Threshold and slope of an optically pumped semiconductor disk laser

1. Model and result

A chip with a back mirror of power reflectance R₁ carries N_w identical quantum wells of thickness L_w each. An external mirror of reflectance R₂ closes the linear cavity and couples out the useful beam. All other losses of one round trip are collected in the transmission factor T. The front face of the chip does not reflect. Pump and laser mode fill the same area A uniformly, and all wells share one density N of electron–hole pairs. The total well thickness is D = N_w L_w, and the well volume is V = A D.

The gain coefficient for power is g = g₀ ln(N/N₀), with N₀ the transparency density. The factor Γ weights g by the position of the wells in the standing wave, so that a round trip multiplies the power by exp(2ΓgD). Without laser light the pairs recombine at the rate per volume

F(N) = N/τ(N), 1/τ(N) = k₁ + k₂N + k₃N²,

with positive k₁, k₂, k₃. The logarithmic slope of this rate is

m(N) = d ln F/d ln N = (k₁ + 2k₂N + 3k₃N²)/(k₁ + k₂N + k₃N²).

It is the mean of the exponents 1, 2, 3 with the three recombination terms as weights, so 1 < m < 3. Its derivative dm/d ln N is the variance of these exponents and is therefore positive.

The pump has power P, vacuum wavelength λ_p and photon energy hν_p. The laser line has vacuum wavelength λ and photon energy hν. The pump is absorbed in the wells themselves, and a fraction η_abs of the incident pump photons creates one pair each:

η_abs = 1 − exp(−qN_w).

Here q is the absorption exponent of one well, summed over all pump passes and taken as independent of N.

The losses are written as exponents:

ℓ₂ = −ln R₂, ℓᵢ = −ln(R₁T), δ = ℓᵢ + ℓ₂ = −ln(R₁R₂T).

All of them are positive. The gain scales are w = 2Γg₀L_w for one well and a = wN_w for the chip. The result to be derived is:

(1) N_th = N₀ (R₁R₂T)^(−1/(2Γg₀N_wL_w)) = N₀ exp(δ/a)

(2) P_th = hν_p N_w L_w A N_th/(η_abs τ(N_th))

(3) P_out = σ(P − P_th) for P ≥ P_th, with σ = η_abs (λ_p/λ) ln R₂/ln(R₁R₂T)

Equation (3) is the leading order in small δ. At fixed mirrors, the well number of least threshold obeys

(4) 1 − m(N_th) δ/(wN_w) = qN_w/(exp(qN_w) − 1).

At fixed wells and fixed pump power, the output coupling of greatest output obeys

(5) ℓᵢ/(ℓ₂δ) = m(N_th) P_th/[a(P − P_th)].

In (4) N_w is treated as continuous.

2. Route A: travelling power and its round trip

Step A1, closure. In a steady state with laser light, the power returns to its value after one round trip:

R₁R₂T exp(2ΓgD) = 1.

The logarithm gives 2Γg₀D ln(N/N₀) = δ. With 2Γg₀D = a this is ln(N/N₀) = δ/a, which is (1). Any nonzero steady laser power thus requires N = N_th, whatever the pump power.

Step A2, pair balance. The pump supplies η_abs P/(hν_p) pairs per unit time. Recombination without laser light removes V F(N). If the wells add the power W to the laser field, stimulated emission removes W/(hν) pairs. In the steady state

η_abs P/(hν_p) = V F(N) + W/(hν).

At threshold N = N_th and W = 0, so P_th = hν_p V F(N_th)/η_abs. This is (2).

Above threshold N remains N_th by step A1. Subtracting the balance at threshold from the balance at P gives

W = η_abs (ν/ν_p)(P − P_th) = η_abs (λ_p/λ)(P − P_th).

The term V F(N_th) has dropped out. Its size therefore affects P_th and leaves the slope unchanged.

Step A3, share of the output mirror. Let the loss elements have transmission or reflection factors X_j = exp(−ℓ_j), with Σℓ_j = δ, and let P_j be the power arriving at element j. The steady state requires W = Σ(1 − X_j)P_j, and the output is (1 − R₂)P₂. The useful share is

s = (1 − R₂)P₂/Σ(1 − X_j)P_j.

Two bounds fix s. First, on the way from one element to another within a round trip, the gain multiplies the power by a factor between 1 and exp(δ), and the losses multiply it by a factor between exp(−δ) and 1. Hence P_j/P₂ lies between exp(−δ) and exp(δ). Second, 1 − X_j is the integral of exp(−y) from 0 to ℓ_j, so it lies between ℓ_j exp(−ℓ_j) and ℓ_j. Together these give

(ℓ₂/δ) exp(−2δ) ≤ s ≤ (ℓ₂/δ) exp(2δ),

for every order of the elements along the path. To leading order s = ℓ₂/δ = ln R₂/ln(R₁R₂T), and P_out = sW is (3).

Step A4, well number. With the mirrors fixed, (2) gives

ln P_th = constant + ln N_w + ln F(N_th) − ln η_abs.

From (1), d ln N_th/d ln N_w = −δ/(wN_w). From the absorption law, d ln η_abs/d ln N_w = qN_w/(exp(qN_w) − 1). Therefore

d ln P_th/d ln N_w = 1 − mδ/(wN_w) − qN_w/(exp(qN_w) − 1).

Setting this to zero gives (4). As N_w grows, N_th falls, so m falls and mδ/(wN_w) falls. The last fraction also falls, because its reciprocal is the integral of exp(qN_w y) over y from 0 to 1, which grows with N_w. The derivative thus rises steadily, from minus infinity at N_w → 0 to 1 at N_w → ∞. It has one zero, and that zero is the minimum of P_th.

Step A5, output coupling. With the wells and P fixed, (3) gives

ln P_out = constant + ln ℓ₂ − ln(ℓ₂ + ℓᵢ) + ln(P − P_th).

From (1) and (2), dP_th/dℓ₂ = mP_th/a. The derivative of ln P_out vanishes when

1/ℓ₂ − 1/(ℓ₂ + ℓᵢ) = mP_th/[a(P − P_th)],

and the left side equals ℓᵢ/(ℓ₂δ). This is (5). Let P exceed the threshold that belongs to ℓ₂ → 0. As ℓ₂ rises from zero, the left side falls from infinity, while the right side rises and diverges where P_th reaches P. They cross once, and the crossing is the maximum of P_out.

3. Route B: energy of the mode and loss of stability

Step B1, gain rate from the local field. A single travelling wave of intensity I gains the power gI per volume, which is proportional to |E|² at that point. Two opposed waves of equal intensity I and equal polarisation produce 4cos²(kz) times the |E|² of one wave, with z measured from an antinode and k the wavenumber in the well. The power gained per volume is then 2gI·2cos²(kz). Summed over the wells it is 2ΓgD·IA, where Γ is the mean of 2cos²(kz) over the well material. Hence Γ ≤ 2. A single well of thickness b centred on an antinode has Γ = 1 + sin(kb)/(kb).

The electric and magnetic interference terms of the energy density cancel in such a standing wave. The stored energy is therefore U = IA t_r, with t_r the round-trip time. The wells feed the mode at the rate

(dU/dt)_gain = 2ΓgD U/t_r.

Step B2, loss rates. With transparent wells, one round trip multiplies U by R₁R₂T. The smooth decay with this factor is exp(−δt/t_r), so the total loss rate is δ/t_r. It is a sum of independent channels, of which the output mirror has the rate ℓ₂/t_r. With this channel alone, the energy that leaves in one round trip is U(1 − exp(−ℓ₂)) = U(1 − R₂), as the reflectance requires.

Step B3, rate equations. Let S = U/(hν) be the photon number. Then

dN/dt = η_abs P/(hν_pV) − F(N) − a ln(N/N₀) S/(t_rV)

dS/dt = [a ln(N/N₀) − δ] S/t_r.

Step B4, threshold as an instability. The dark state has S = 0 and a density N_s fixed by V F(N_s) = η_abs P/(hν_p). A small disturbance of this state has the two growth rates

−F′(N_s) and [a ln(N_s/N₀) − δ]/t_r.

The first is negative. The second changes sign at ln(N_s/N₀) = δ/a, that is, at N_s = N_th of (1). Since F rises with N, N_s rises with P and reaches N_th at P = hν_pV F(N_th)/η_abs, which is (2). Beyond this pump power the dark state is unstable.

Step B5, the lasing state. For S > 0, dS/dt = 0 fixes N = N_th, and dN/dt = 0 gives

S = (t_r/δ)[η_abs P/(hν_p) − V F(N_th)] = (t_r/δ)(η_abs/(hν_p))(P − P_th).

It is positive for P > P_th. The matrix of the linearised equations about this state has the trace −F′(N_th) − aS/(N_th t_rV), which is negative, and the determinant aδS/(N_th t_r²V), which is positive. Both growth rates thus have negative real parts, and the state is stable. The output is hν S times the mirror rate:

P_out = hν (ℓ₂/t_r) S = η_abs (λ_p/λ)(ℓ₂/δ)(P − P_th).

This is (3), and t_r has cancelled.

Step B6, both optima from the clamped density. Let u = ln(N_th/N₀) = δ/a be the variable. Then d ln F/du = m.

For the well number, δ is fixed and N_w = δ/(wu). By (2), P_th is proportional to F/(uη_abs). Write ε = qN_w/(exp(qN_w) − 1) for d ln η_abs/d ln N_w. Since d ln N_w/du = −1/u,

d ln P_th/du = m − 1/u + ε/u.

The zero is at mu = 1 − ε, and u = δ/(wN_w) turns this into (4). For constant η_abs, ε is replaced by 0: the wells then run at the density that gives the most gain per recombination event, N_th = N₀ exp(1/m), and N_w = mδ/w.

For the output coupling, a is fixed and ℓ₂ = au − ℓᵢ. The output is proportional to (1 − ℓᵢ/(au))(P − P_th), with dP_th/du = mP_th. Its logarithmic derivative vanishes at

ℓᵢ/(uℓ₂) = mP_th/(P − P_th).

Inserting u = δ/a gives (5).

4. What each route assumes

Both routes assume uniform pumping over the mode area, equal density in all wells, the logarithmic gain law, parameters that do not change with temperature or pump power, one pair for each absorbed pump photon, and no spontaneous emission into the mode.

Route A assumes a steady state and a power gain exp(ΓgD) for each pass, with Γ as a given number. The closure condition, and with it (1) and (2), needs no small loss. The slope needs small δ, and the bounds of step A3 limit the deviation for any order of the elements. The route makes no statement on stability.

Route B assumes one standing wave with equal opposed intensities, so that gain and loss act as smooth rates on a single stored energy. This requires small gain and loss per round trip. In return the route derives Γ from the well positions, shows that the dark state becomes unstable at P_th, and shows that the lasing state is stable. It further assumes that the polarisation of the wells follows the field without delay, since the gain depends on the momentary N alone.

5. An in-well pumped GaAs chip at 850 nm

The model chip at 300 K has GaAs wells of 10 nm between barriers of wider gap. It is pumped at 810 nm over a spot of radius 50 µm. The photon energies are 1.459 eV for the laser and 1.531 eV for the pump. Both exceed the gap of bulk GaAs, 1.42 eV at 300 K (compiled value, Wing 2021).

The remaining parameters are assumed:

R₁ = 0.999, R₂ = 0.98, T = 0.99
Γ = 1.8, g₀ = 1500 cm⁻¹, N₀ = 2 × 10¹⁸ cm⁻³
k₁ = 10⁷ s⁻¹, k₂ = 10⁻¹⁰ cm³/s, k₃ = 6 × 10⁻³⁰ cm⁶/s
q = 0.2

The numbers below are therefore those of the model. For N_w = 12 wells:

loss exponent: δ = 0.03125
gain scale: a = 0.06480
absorbed pump fraction: η_abs = 0.909
threshold density: N_th = 3.24 × 10¹⁸ cm⁻³
carrier lifetime at threshold: τ = 2.52 ns
threshold pump power: P_th = 0.327 W
slope: σ = 0.560
output at P = 3 W: P_out = 1.50 W

The share ℓ₂/δ in this slope is 0.64641. As a comparison, step A3 can be carried out for one definite order: half of ln T on each way between chip and output mirror, and one gain pass before and one after the back mirror. With G = exp(δ), the share is then

s = (1 − R₂)/[R₂ √T (√G − 1)(1 + R₁√G)] = 0.64640.

Equation (4) gives the least threshold at N_w = 14.7 for the mirrors above. Because P_th has a single minimum, the best whole number is one of the two neighbours, and comparing them gives 15 wells with P_th = 0.319 W.

The least threshold moves to more wells and to higher pump power as the output mirror reflects less, and a chip with too few wells is penalised most at the lowest reflectance. The curves show P_th from (2) against N_w, treated as continuous, for three values of R₂, with R₁ = 0.999, T = 0.99 and the other parameters of the model chip held fixed. The vertical line marks the solution of (4) for R₂ = 0.98.

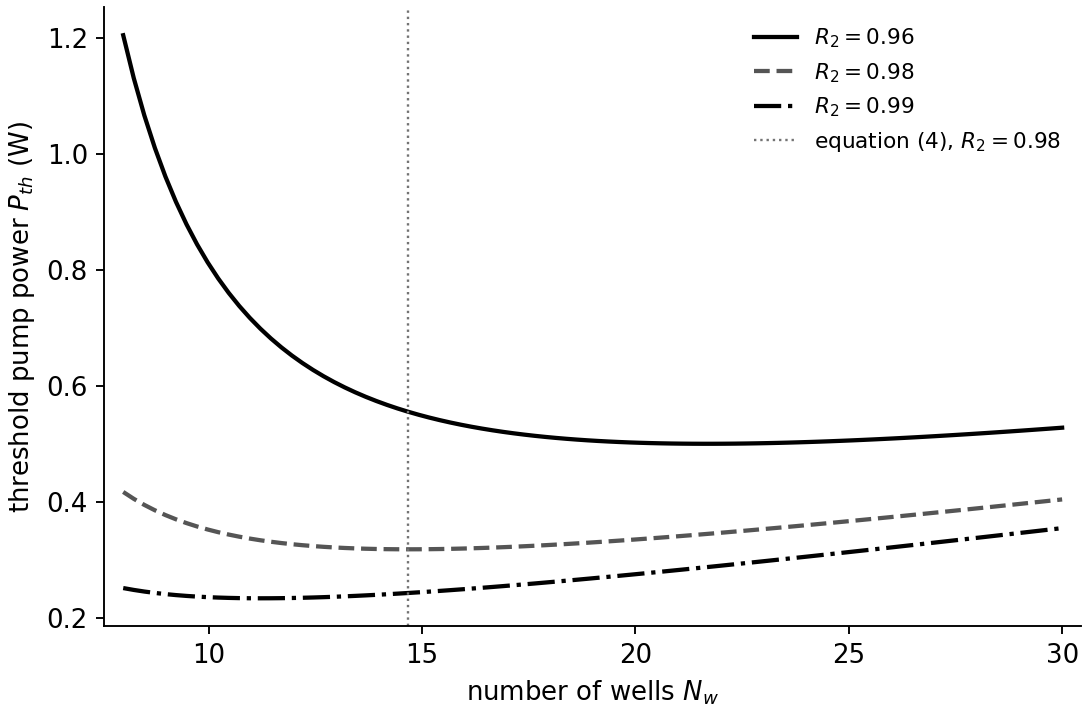

Equation (5), for 12 wells and P = 3 W, gives ℓ₂ = 0.0344, that is R₂ = 0.9662. The output there is 1.62 W, above the value for R₂ = 0.98.